# Planar and isotropic surface barriers: a wrong 1/3 and the mended 1/2

I want the ratio of the sputtering yields that one collision cascade gives behind a planar and behind an isotropic surface barrier. **My first attempt below is wrong.** It weights the directions of the arriving atoms by solid angle alone and reaches 1/3, where the premises give 1/2. Wrong equations carry a W in their label, and wrong quantities carry the subscript w.

## Premises

The solid fills the half-space $z<0$ and has a flat surface. The cascade atoms are classical point particles of mass $M$, with speed $v$ and kinetic energy $E=Mv^2/2$ measured just inside the surface. The angle between the velocity and the outward normal is $\theta$, and $\mu=\cos\theta$ runs from 0 to 1 for outward motion.

I take the cascade to be steady and isotropic over the outward directions: the number of atoms per unit volume in the energy interval $dE$ and the outward solid angle $d\Omega$ is $n(E)\,dE\,d\Omega/4\pi$. Let $J(E)\,dE$ be the number of atoms in $dE$ that arrive at the surface from inside, per unit area and time, summed over directions. I take its form as a premise,

$$J(E)=\frac{A}{E^2},\tag{1}$$

with a constant $A$ that is the same for both barriers. The spectrum has no upper limit until I introduce one at the end. Each arriving atom meets the barrier once, and a reflected atom is not counted again. The yield is $Y=\Phi/\Phi_0$, where $\Phi$ is the escaping flux and $\Phi_0$ the flux of incident ions.

Both barriers have the height $U>0$ and take the energy $U$ from an escaping atom. The **isotropic barrier** passes every atom with $E>U$. The **planar barrier** is a potential step along $z$. It leaves the momentum parallel to the surface unchanged, so the normal motion has to supply the energy, and an atom passes if

$$E\cos^2\theta>U.\tag{2}$$

For numbers I use a model aluminium cascade with an assumed barrier $U$ = 3.4 eV and an assumed strength $A/\Phi_0$ = 10 eV. All numerical results belong to this model.

## The wrong attempt

The isotropic barrier needs no angular average:

$$\Phi_{\rm iso}=\int_U^\infty\frac{A}{E^2}\,dE=\frac{A}{U}.\tag{3}$$

For the planar barrier, condition (2) defines at each $E>U$ an escape cone around the normal, $\mu>\mu_c$ with $\mu_c=\sqrt{U/E}$. The cone has the solid angle $2\pi(1-\mu_c)$, and the outward hemisphere has $2\pi$. I divide one by the other and wrongly take the quotient as the fraction of arriving atoms that pass:

$$f_{\rm w}(E)=\frac{2\pi(1-\mu_c)}{2\pi}=1-\sqrt{\frac{U}{E}}.\tag{W1}$$

Multiplying by (1) and integrating gives

$$\Phi_{\rm w}=A\int_U^\infty\left(E^{-2}-U^{1/2}E^{-5/2}\right)dE=\frac{A}{U}\left(1-\frac23\right)=\frac{A}{3U},\tag{W2}$$

and with (3) the wrong answer

$$\frac{\Phi_{\rm w}}{\Phi_{\rm iso}}=\frac13.\tag{W3}$$

The limiting cases do not expose the mistake. The fraction (W1) vanishes at $E=U$, rises monotonically and tends to 1 at high energy. The flux (W2) has the dimension of $A/U$ and lies below (3), as it must when the planar condition is the stricter one.

## The symptom: a current in equilibrium

In writing (W1) I used isotropy and condition (2), and made no use of the spectrum (1). If (W1) were right, it would therefore hold for any isotropic population. I test it on a classical ideal gas in equilibrium at temperature $T$ on both sides of the same step, and write $s=U/k_BT$.

By Boltzmann's law the density outside is $e^{-s}$ times the density inside, and the velocity distribution is the same Maxwellian on both sides. The flux arriving from outside is thus $e^{-s}$ times the flux arriving from inside. Every atom from outside gets in, because it goes down the step. Equilibrium allows no net current, so the fraction of the inside arrivals that get out has to be

$$P=e^{-s}.\tag{4}$$

Now I compute that fraction from (W1). The arrival spectrum of an isotropic gas is proportional to $n(E)\,v$, with an angular factor that does not depend on energy. For the Maxwellian, $n(E)\propto\sqrt{E}\,e^{-E/k_BT}$, so the normalised arrival spectrum is $t\,e^{-t}\,dt$ with $t=E/k_BT$. Integration by parts gives

$$\int_s^\infty t\,e^{-t}dt=(1+s)e^{-s},\qquad\int_s^\infty\sqrt t\,e^{-t}dt=\sqrt s\,e^{-s}+\frac{\sqrt\pi}{2}\operatorname{erfc}\sqrt s,$$

where erfc is the complementary error function. Hence

$$P_{\rm w}=\int_s^\infty\left(1-\sqrt{\frac st}\right)t\,e^{-t}dt=e^{-s}-\frac{\sqrt{\pi s}}{2}\operatorname{erfc}\sqrt s.\tag{W4}$$

This falls short of (4) at every $s>0$. The ratio of the outward to the inward flux, $P_{\rm w}e^{s}$, ought to be 1. It comes out as 0.621 at $s$ = 1 and 0.522 at $s$ = 10. With the asymptotic form $\operatorname{erfc}\sqrt s\sim e^{-s}/\sqrt{\pi s}$, it tends to 1/2 for large $s$.

My fraction thus drives a net current into the solid in thermal equilibrium. Condition (2) follows from conservation of energy and parallel momentum, so the fault has to lie in the angular average.

## The faulty line

The faulty line is (W1). The quotient of solid angles answers this question: of the outward-moving atoms of energy $E$ that are present in a small volume at one instant, what fraction points into the cone? I then multiplied it by $J$, which counts the atoms that reach a plane during a time interval. These two populations have different angular distributions.

The atoms of direction $\theta$ that reach a surface element $dS$ in the time $dt$ fill a slanted cylinder of base $dS$ and height $v\cos\theta\,dt$. Their number is proportional to the normal velocity $v\cos\theta$. An atom moving nearly parallel to the surface counts fully in the density, but its contribution to the flux goes to zero with $\cos\theta$. That cosine is missing from (W1).

Read backwards, (W1) also contradicts my premise. To make the flux the same in every element of solid angle, the density per solid angle would have to vary as $1/\mu$. Such a density is not isotropic, and its integral over the hemisphere, proportional to $\int_0^1 d\mu/\mu$, diverges.

## The mended derivation

The cylinder argument gives the arriving flux per unit energy and solid angle as $j=n(E)\,v\cos\theta/4\pi$. The integral of $\cos\theta$ over the hemisphere is $\pi$, so $J=nv/4$, and (1) becomes

$$j(E,\theta)=\frac{A}{\pi}\,\frac{\cos\theta}{E^2}.\tag{5}$$

With $d\Omega=2\pi\,d\mu$, the normalised weight of directions among the arriving atoms is $2\mu\,d\mu$, where the wrong attempt had $d\mu$. The planar barrier passes the fraction

$$f(E)=\int_{\mu_c}^1 2\mu\,d\mu=1-\mu_c^2=1-\frac UE\qquad(E>U).\tag{6}$$

The escaping flux is

$$\Phi_{\rm pl}=A\int_U^\infty\left(E^{-2}-UE^{-3}\right)dE=\frac AU-\frac{A}{2U}=\frac{A}{2U},\tag{7}$$

and division by (3) gives

$$\boxed{\frac{Y_{\rm pl}}{Y_{\rm iso}}=\frac{\Phi_{\rm pl}}{\Phi_{\rm iso}}=\frac12}\tag{8}$$

for any $A$ and $U$, provided the flux has the form (5) at all energies above $U$.

**The equilibrium test.** With (6) in place of (W1),

$$P=\int_s^\infty\left(1-\frac st\right)t\,e^{-t}dt=\int_s^\infty(t-s)\,e^{-t}dt=e^{-s}.$$

This agrees with (4) at every temperature, and the spurious current is gone.

**The other order of integration.** At a fixed direction, condition (2) sets the threshold $U/\mu^2$, and

$$\int_{U/\mu^2}^\infty\frac{A}{E^2}\,dE=\frac AU\,\mu^2.$$

The yield ratio is therefore the mean of $\cos^2\theta$ over the arriving atoms. The flux weight gives $\int_0^1 2\mu^3\,d\mu=1/2$, and the solid-angle weight gives $\int_0^1\mu^2\,d\mu=1/3$. This also explains the sign of the error. The flux weight $2\mu$ exceeds the wrong weight 1 for $\mu>1/2$, so the slip moves weight away from the normal, where the threshold is lowest, towards grazing directions, where it is highest.

## The size of the error

### Total yield

In the model aluminium cascade, (3) gives $Y_{\rm iso}$ = 2.94 atoms per ion and (7) gives $Y_{\rm pl}$ = 1.47. The wrong attempt gives $Y_{\rm w}$ = 0.980, which is 2/3 of the correct value, or too low by 33.3 %. This relative error depends on neither $U$ nor $A$.

If I knew $A$ and the correct escaping flux and solved (W2) for the barrier, I would find $U_{\rm w}=A/(3\Phi_{\rm pl})=2U/3$. That is 2.27 eV in place of 3.4 eV.

These comparisons hold the arrival spectrum $J$ fixed. If I instead strike the cosine out of (5) and keep the prefactor $A/\pi$, the hemisphere integral becomes $2J$. The fluxes (3) and (W2) then both double. The planar yield becomes 1.96, too high by a third, while the ratio of the two yields is still the wrong 1/3.

### Fraction passed at each energy

Since $1-\mu_c^2=(1-\mu_c)(1+\mu_c)$, the wrong and the correct fraction are related by

$$\frac{f_{\rm w}}{f}=\frac{1}{1+\sqrt{U/E}}.$$

The relative shortfall $1-f_{\rm w}/f$ approaches one half at the threshold and decreases towards zero at high energy. For $U$ = 3.4 eV:

| $E$ (eV) | correct $f$ | wrong $f_{\rm w}$ | shortfall (%) |
|---|---|---|---|
| 4 | 0.150 | 0.078 | 48.0 |
| 10 | 0.660 | 0.417 | 36.8 |
| 30 | 0.887 | 0.663 | 25.2 |
| 100 | 0.966 | 0.816 | 15.6 |

The barrier passes half of the arriving atoms at $E=2U$, which is 6.80 eV. The wrong fraction puts that point at $E=4U$, or 13.6 eV.

### Spectrum of the sputtered atoms

An escaped atom has the energy $E'=E-U$. From (1) and (6), the spectrum outside is

$$\frac{d\Phi_{\rm pl}}{dE'}=\frac{A\,E'}{(E'+U)^3}.$$

Its derivative is proportional to $U-2E'$, so it peaks at $E'=U/2$, which is 1.70 eV. The wrong spectrum is the integrand of (W2). Its derivative vanishes where $2E^{-3}=\tfrac52U^{1/2}E^{-7/2}$, that is at $\sqrt{E/U}=5/4$, so it peaks at $E'=9U/16$, or 1.91 eV. The slip moves the peak up by 12.5 %, a smaller relative error than it makes in the yield.

### A spectrum with an upper limit

Finally I let (1) hold up to a greatest energy $E_m>U$ and set $J=0$ above it. The substitution $x=U/E$ turns $J\,dE$ into $(A/U)\,dx$, with $x$ running from $y^2$ to 1 and $y=\sqrt{U/E_m}$. The passed fractions are 1, $1-x$ and, in the wrong attempt, $1-\sqrt x$. Their integrals give

$$\Phi_{\rm iso}=\frac AU(1-y^2),\qquad\Phi_{\rm pl}=\frac{A}{2U}(1-y^2)^2,\qquad\Phi_{\rm w}=\frac{A}{3U}(1-y)^2(1+2y).$$

The correct ratio becomes

$$\frac{\Phi_{\rm pl}}{\Phi_{\rm iso}}=\frac12\left(1-\frac{U}{E_m}\right),$$

which returns to (8) as $E_m\to\infty$. For an assumed $E_m$ = 200 eV it is 0.491, against 0.323 from the wrong attempt, a shortfall of 34.2 %. For a general upper limit,

$$\frac{\Phi_{\rm w}}{\Phi_{\rm pl}}=\frac{2(1+2y)}{3(1+y)^2}.$$

The derivative of this quotient with respect to $y$ is $-4y/[3(1+y)^3]$, so it falls monotonically from 2/3 at $y=0$ to 1/2 as $y\to1$. At fixed $J$, leaving out the cosine therefore loses between a third and a half of the planar yield for every $E_m>U$.

The upper limit $E_m$ runs along the logarithmic axis of the figure, which shows the correct and the wrong ratio of the planar to the isotropic yield for $U$ = 3.4 eV. Both ratios rise from zero at $E_m=U$, and the wrong one lies below the correct one throughout. For $E_m\gg U$ they level off at the 1/2 of (8) and the 1/3 of (W3).

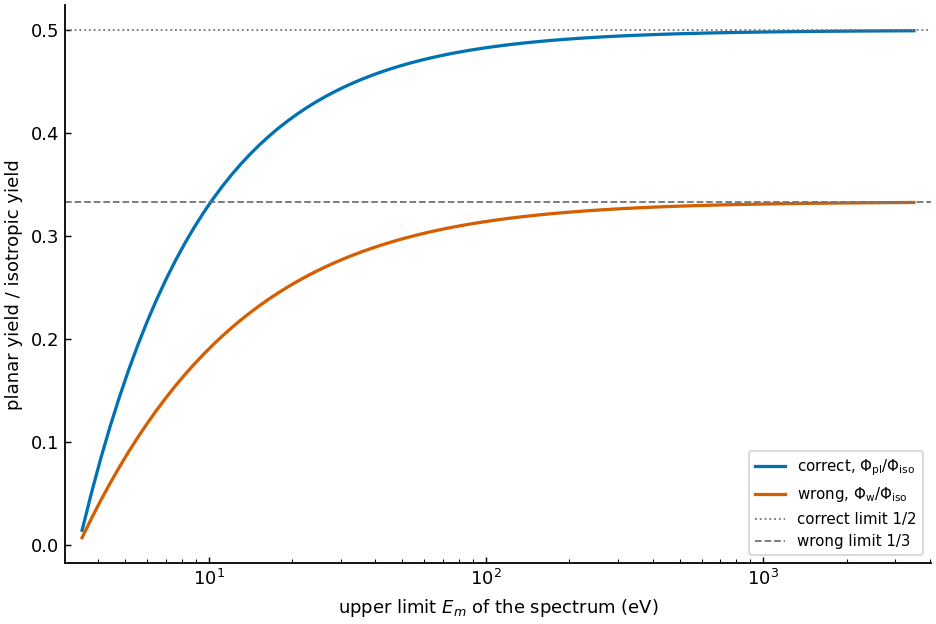

